\section*{Hydrogenic units for a shallow donor: comments in the margin}

\noindent For an electron in an isotropic parabolic band, bound to a singly charged donor, the main text prints
\begin{equation}
E_n=-\frac{\mathrm{Ry}^*}{n^2},\qquad
\mathrm{Ry}^*=\mathrm{Ry}\,\frac{m^*/m_0}{\varepsilon^2},\qquad
a^*=a_0\,\frac{\varepsilon}{m^*/m_0},
\label{eq:main}
\end{equation}
and, for a magnetic field $B$,
\begin{equation}
\gamma=\frac{\hbar\omega_c}{2\,\mathrm{Ry}^*}=\left(\frac{a^*}{l_B}\right)^2 .
\label{eq:gamma}
\end{equation}
Here $\mathrm{Ry}=13.606$ eV and $a_0=0.0529$ nm are the hydrogen values for a fixed nucleus, $\omega_c=eB/m^*$ and $l_B=\sqrt{\hbar/(eB)}$. The comments use SI units. The electron has charge $-e$ with $e>0$, its free mass is $m_0$, and $\varepsilon$ is the static relative permittivity. Energies count from the band edge at zero field, and spin is left out.

\paragraph{1. ``The envelope obeys a Schr\"odinger equation.''}
Three premises stand behind this line.

(i) One nondegenerate band matters, with energy $\hbar^2k^2/(2m^*)$ above its edge.

(ii) The donor potential $U$ couples the Bloch amplitudes $c(\mathbf k)$ of that band through its plain Fourier transform $\tilde U(\mathbf k-\mathbf k')$.

(iii) The wave vector may run over all of $\mathbf k$ space.

The amplitudes then satisfy
\begin{equation}
\frac{\hbar^2k^2}{2m^*}\,c(\mathbf k)
+\int\!\frac{d^3k'}{(2\pi)^3}\,\tilde U(\mathbf k-\mathbf k')\,c(\mathbf k')
=E\,c(\mathbf k).
\end{equation}
Define the envelope by
\begin{equation}
F(\mathbf r)=\int\!\frac{d^3k}{(2\pi)^3}\,e^{i\mathbf k\cdot\mathbf r}c(\mathbf k).
\end{equation}
Multiply the amplitude equation by $e^{i\mathbf k\cdot\mathbf r}$ and integrate over $\mathbf k/(2\pi)$ in three dimensions. Since $\nabla^2e^{i\mathbf k\cdot\mathbf r}=-k^2e^{i\mathbf k\cdot\mathbf r}$, the first term becomes $-\hbar^2\nabla^2F/(2m^*)$. In the second, put $\mathbf q=\mathbf k-\mathbf k'$. The exponential splits into $e^{i\mathbf q\cdot\mathbf r}e^{i\mathbf k'\cdot\mathbf r}$, and the double integral becomes the product $U(\mathbf r)F(\mathbf r)$. Hence
\begin{equation}
-\frac{\hbar^2}{2m^*}\nabla^2F+U(\mathbf r)F=E\,F .
\label{eq:env}
\end{equation}
The crystal potential no longer appears. Under the premises, its effect is contained in $m^*$ and in the choice of energy zero.

\paragraph{2. ``The potential is $-e^2/(\varepsilon r)$.''}
This is the Gaussian form. For the SI form, take the donor as a point charge $+e$ in a uniform medium that responds with the same $\varepsilon$ at every distance. Gauss's law for a sphere of radius $r$ gives $4\pi r^2\varepsilon_0\varepsilon\,\mathcal E=e$, with $\mathcal E$ the radial electric field. Integration from infinity gives the electrostatic potential $e/(4\pi\varepsilon_0\varepsilon r)$. The electron's energy in it is
\begin{equation}
U(r)=-\frac{C}{r},\qquad C=\frac{e^2}{4\pi\varepsilon_0\varepsilon}.
\label{eq:U}
\end{equation}
So $\varepsilon$ enters the potential once. Its square in $\mathrm{Ry}^*$ needs the next comment.

\paragraph{3. ``Measure length in $a^*$ and energy in $\mathrm{Ry}^*$.''}
Put $\mathbf r=a\boldsymbol\rho$ with a length $a$ still open. The kinetic term of (\ref{eq:env}) acquires the coefficient $\hbar^2/(2m^*a^2)$, and the Coulomb term acquires $C/a$. Choose $a$ so that the second coefficient is twice the first:
\begin{equation}
\frac{C}{a^*}=\frac{\hbar^2}{m^*a^{*2}}
\quad\Longrightarrow\quad
a^*=\frac{\hbar^2}{m^*C}=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*e^2}.
\label{eq:a}
\end{equation}
Take the kinetic coefficient as the unit of energy:
\begin{equation}
\mathrm{Ry}^*=\frac{\hbar^2}{2m^*a^{*2}}=\frac{C}{2a^*}
=\frac{m^*e^4}{2(4\pi\varepsilon_0\varepsilon)^2\hbar^2}.
\label{eq:ry}
\end{equation}
With $E=\epsilon\,\mathrm{Ry}^*$, equation (\ref{eq:env}) turns into
\begin{equation}
-\nabla_\rho^2F-\frac{2}{\rho}F=\epsilon F ,
\label{eq:scaled}
\end{equation}
which contains no material parameter.

Setting $m^*=m_0$ and $\varepsilon=1$ in (\ref{eq:a}) and (\ref{eq:ry}) gives $a_0$ and $\mathrm{Ry}$. Dividing by these values gives the ratios in (\ref{eq:main}). The square of $\varepsilon$ now has a plain origin: $\mathrm{Ry}^*=C/(2a^*)$ has one factor $1/\varepsilon$ from the weaker attraction and another from the larger orbit. The mass enters through the orbit alone, and therefore to the first power.

\paragraph{4. ``The regular solution is taken at the origin.''}
Equation (\ref{eq:scaled}) is invariant under rotations, so its states can be chosen as $F=[u(\rho)/\rho]\,Y_{lm}$. The radial function obeys
\begin{equation}
-u''+\frac{l(l+1)}{\rho^2}u-\frac{2}{\rho}u=\epsilon u .
\label{eq:radial}
\end{equation}
Near $\rho=0$ a trial power $u\propto\rho^s$ requires $s(s-1)=l(l+1)$, so $s=l+1$ or $s=-l$.

For $l\ge1$, the second power makes $\int u^2d\rho$ diverge at the origin, and the state cannot be normalised. For $l=0$ that integral converges there, and a different reason is needed. The second solution has $F\propto1/\rho$ near the origin, and $-\nabla_\rho^2(1/\rho)=4\pi\delta(\boldsymbol\rho)$. No other term of (\ref{eq:scaled}) supplies a delta function to cancel this one. Thus $u\propto\rho^{l+1}$ in every case.

\paragraph{5. ``Normalisation gives $\epsilon=-1/n^2$.''}
A bound state here means a normalisable state below the band edge, so write $\epsilon=-\kappa^2$ with $\kappa>0$. Insert
\begin{equation}
u=\rho^{l+1}e^{-\kappa\rho}w(\rho)
\end{equation}
into (\ref{eq:radial}). The terms in $l(l+1)/\rho^2$ and in $\kappa^2$ cancel, and multiplication by $\rho$ leaves
\begin{equation}
\rho w''+2(l+1-\kappa\rho)w'+2\,[1-\kappa(l+1)]\,w=0 .
\label{eq:w}
\end{equation}
With $w=\sum_jc_j\rho^j$ and $c_0\ne0$, the coefficient of $\rho^j$ gives
\begin{equation}
c_{j+1}=\frac{2\,[\kappa(j+l+1)-1]}{(j+1)(j+2l+2)}\,c_j .
\label{eq:rec}
\end{equation}

Why must the series stop? Suppose that it does not. Then $(j+1)c_{j+1}/c_j$ tends to $2\kappa$. From some index $J$ onward it exceeds $\sigma=3\kappa/2$, so all later coefficients have one sign and
\begin{equation}
|c_j|\ge |c_J|\,\frac{J!\,\sigma^{j-J}}{j!}\qquad(j\ge J).
\end{equation}
The sum of these terms is a positive multiple of $e^{\sigma\rho}$ less a polynomial. Hence $|u|$ grows at least as fast as a multiple of $e^{\kappa\rho/2}$, and the state cannot be normalised.

The series therefore ends at some $j=n_r\ge0$, where the numerator of (\ref{eq:rec}) vanishes:
\begin{equation}
\kappa=\frac1n,\qquad n=n_r+l+1,\qquad \epsilon_n=-\frac1{n^2}.
\label{eq:n}
\end{equation}
Conversely, each such polynomial times $e^{-\rho/n}$ is normalisable, so every $n=1,2,\dots$ occurs. Multiplication by $\mathrm{Ry}^*$ gives the level formula in (\ref{eq:main}).

For given $n$, the values $l=0,\dots,n-1$ are allowed, each with $2l+1$ orientations. The level holds $\sum_{l=0}^{n-1}(2l+1)=n^2$ orbital states.

\paragraph{6. ``$a^*$ is the radius of the donor state.''}
Which radius? For $n=1$ the series consists of $c_0$, and the normalised envelope is $F=\pi^{-1/2}e^{-\rho}$ in scaled units. The radial density $4\rho^2e^{-2\rho}$ has derivative $8\rho(1-\rho)e^{-2\rho}$, so its maximum lies at $r=a^*$. The mean radius is larger:
\begin{equation}
\langle\rho\rangle=\int_0^\infty4\rho^3e^{-2\rho}\,d\rho=\frac32 .
\end{equation}
In the same way $\langle1/\rho\rangle=1$. The mean potential energy is thus $-2\,\mathrm{Ry}^*$, and since the total is $-\mathrm{Ry}^*$, the mean kinetic energy is $+\mathrm{Ry}^*$. The unit $\mathrm{Ry}^*$ is the ionisation energy at zero field, while the mean Coulomb energy has twice its size.

\paragraph{7. ``In a field, $\gamma$ is the one remaining parameter.''}
Let the field point along $z$ and enter (\ref{eq:env}) by the replacement $\mathbf p\to\mathbf p+e\mathbf A$, with $\mathbf p=-i\hbar\nabla$ and $\mathbf A=\frac B2(-y,x,0)$. The plus sign belongs to the charge $-e$. In units of $a^*$, with $\boldsymbol\rho=(\xi,\eta,\zeta)$, the momentum becomes $\hbar/a^*$ times
\begin{equation}
\boldsymbol\pi=-i\nabla_\rho+\frac\gamma2(-\eta,\xi,0),\qquad
\gamma=\frac{eBa^{*2}}{\hbar}=\left(\frac{a^*}{l_B}\right)^2 .
\label{eq:pi}
\end{equation}
The prefactor of $\boldsymbol\pi^2$ is $\hbar^2/(2m^*a^{*2})=\mathrm{Ry}^*$. Because $\nabla\cdot\mathbf A=0$, the two cross terms in the square are equal. They add up to $\gamma\ell_z$, where $\ell_z=-i(\xi\partial_\eta-\eta\partial_\xi)$. The scaled Hamiltonian is
\begin{equation}
\frac{H}{\mathrm{Ry}^*}=-\nabla_\rho^2-\frac2\rho+\gamma\,\ell_z+\frac{\gamma^2}{4}(\xi^2+\eta^2).
\label{eq:HB}
\end{equation}
Band mass, permittivity and field appear in it through $\gamma$ and nowhere else.

The other form of $\gamma$ follows by inserting $\mathrm{Ry}^*=\hbar^2/(2m^*a^{*2})$:
\begin{equation}
\frac{\hbar\omega_c}{2\,\mathrm{Ry}^*}
=\frac{\hbar eB}{m^*}\,\frac{m^*a^{*2}}{\hbar^2}
=\frac{eBa^{*2}}{\hbar}=\gamma .
\end{equation}
The factor 2 is thus tied to the choice of $\mathrm{Ry}^*$ as energy unit.

\paragraph{8. ``$\gamma=1$ at a field that scales as $(m^*/\varepsilon)^2$.''}
From (\ref{eq:pi}), the field with $\gamma=1$ is
\begin{equation}
B_1=\frac{\hbar}{ea^{*2}}
=\frac{\hbar}{ea_0^2}\left(\frac{m^*}{m_0\varepsilon}\right)^2 .
\label{eq:B1}
\end{equation}
The prefactor $\hbar/(ea_0^2)$ is 235 kilotesla. One power of the mass comes from $\mathrm{Ry}^*$ and the other from $1/\omega_c$: a lighter electron is more weakly bound and also has the larger cyclotron energy.

At $B_1$ the magnetic length equals $a^*$, and $\hbar\omega_c/2$ equals $\mathrm{Ry}^*$. To see what this half quantum means, remove the donor. From (\ref{eq:pi}), $[\pi_\xi,\pi_\eta]=-i\gamma$. With $D=\pi_\xi-i\pi_\eta$,
\begin{equation}
\pi_\xi^2+\pi_\eta^2=D^\dagger D+\gamma .
\label{eq:DD}
\end{equation}
The first term on the right has no negative expectation value, and it gives zero on $e^{-\gamma(\xi^2+\eta^2)/4}$. Motion along the field adds $\pi_\zeta^2$, whose spectrum starts at zero. The free spectrum therefore begins at $\gamma\,\mathrm{Ry}^*=\hbar\omega_c/2$.

\paragraph{9. ``Binding energy in a field.''}
The reference level has moved, so the binding energy $E_b$ must be counted from $\gamma\,\mathrm{Ry}^*$ down to the lowest donor level. Use the zero-field ground state as a trial function in (\ref{eq:HB}). It has $\ell_zF=0$, and by spherical symmetry
\begin{equation}
\langle\xi^2+\eta^2\rangle=\frac23\langle\rho^2\rangle
=\frac23\int_0^\infty4\rho^4e^{-2\rho}\,d\rho=2 .
\end{equation}
The variational theorem bounds the lowest level from above by $(-1+\gamma^2/2)\,\mathrm{Ry}^*$. Consequently
\begin{equation}
E_b\ge\left(1+\gamma-\frac{\gamma^2}{2}\right)\mathrm{Ry}^* .
\label{eq:bound}
\end{equation}
For $0<\gamma<2$ the right side exceeds $\mathrm{Ry}^*$. In this range the field strengthens the binding, although the trial energy itself rises.

The trial energy of the donor is compared with the free edge $\gamma\,\mathrm{Ry}^*$, and with the same edge lowered by $\mathrm{Ry}^*$, as the field parameter $\gamma$ varies; in units of $\mathrm{Ry}^*$ the curves hold for any $m^*$ and $\varepsilon$. The vertical distance from the trial energy up to the free edge is the lower bound (\ref{eq:bound}) on $E_b$. The trial curve runs below the lowered edge between $\gamma=0$ and $\gamma=2$, where the two meet, and above it at larger $\gamma$, where the bound no longer guarantees a binding stronger than at zero field.

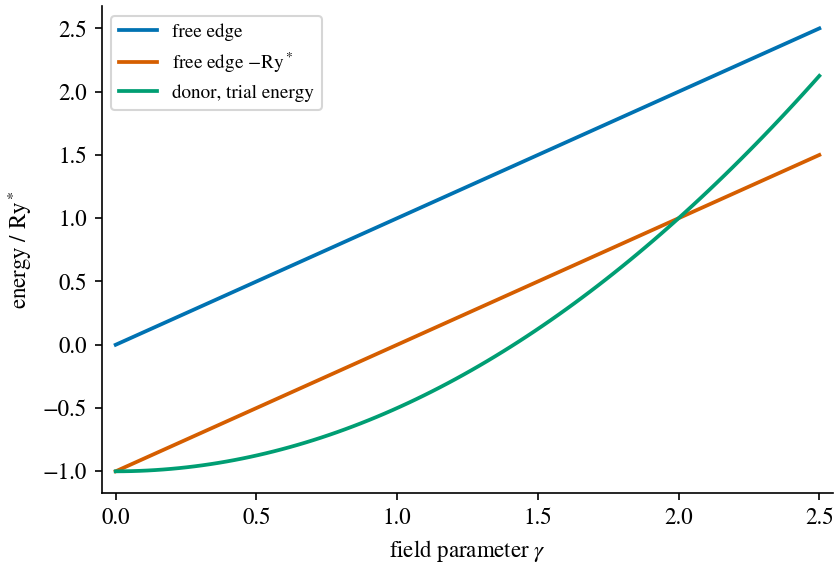

\paragraph{10. ``For a Cl donor in CdTe \dots''}
Model the donor as a point charge $+e$ and the conduction band as isotropic and parabolic, with an assumed mass $m^*=0.096\,m_0$. The static dielectric constant of zinc blende CdTe is 10.2 at 300 K (compiled value, Rakita 2019). Equations (\ref{eq:a}) and (\ref{eq:ry}) give
\begin{equation}
a^*=5.62\ \mathrm{nm},\qquad
\mathrm{Ry}^*=12.6\ \mathrm{meV}.
\end{equation}
The mean radius of the ground state is 8.43 nm. The step from $n=1$ to $n=2$ costs $\frac34\mathrm{Ry}^*=9.42$ meV.

Equation (\ref{eq:B1}) gives $B_1=20.8$ T. In a field of 7 T the magnetic length is 9.70 nm, longer than $a^*$, and $\gamma=0.336$. By (\ref{eq:bound}), the binding energy in this field is at least 16.1 meV. These energies, lengths and fields belong to the model with the assumed mass. They contain no chemical difference between Cl and another singly charged donor, because (\ref{eq:U}) contains none.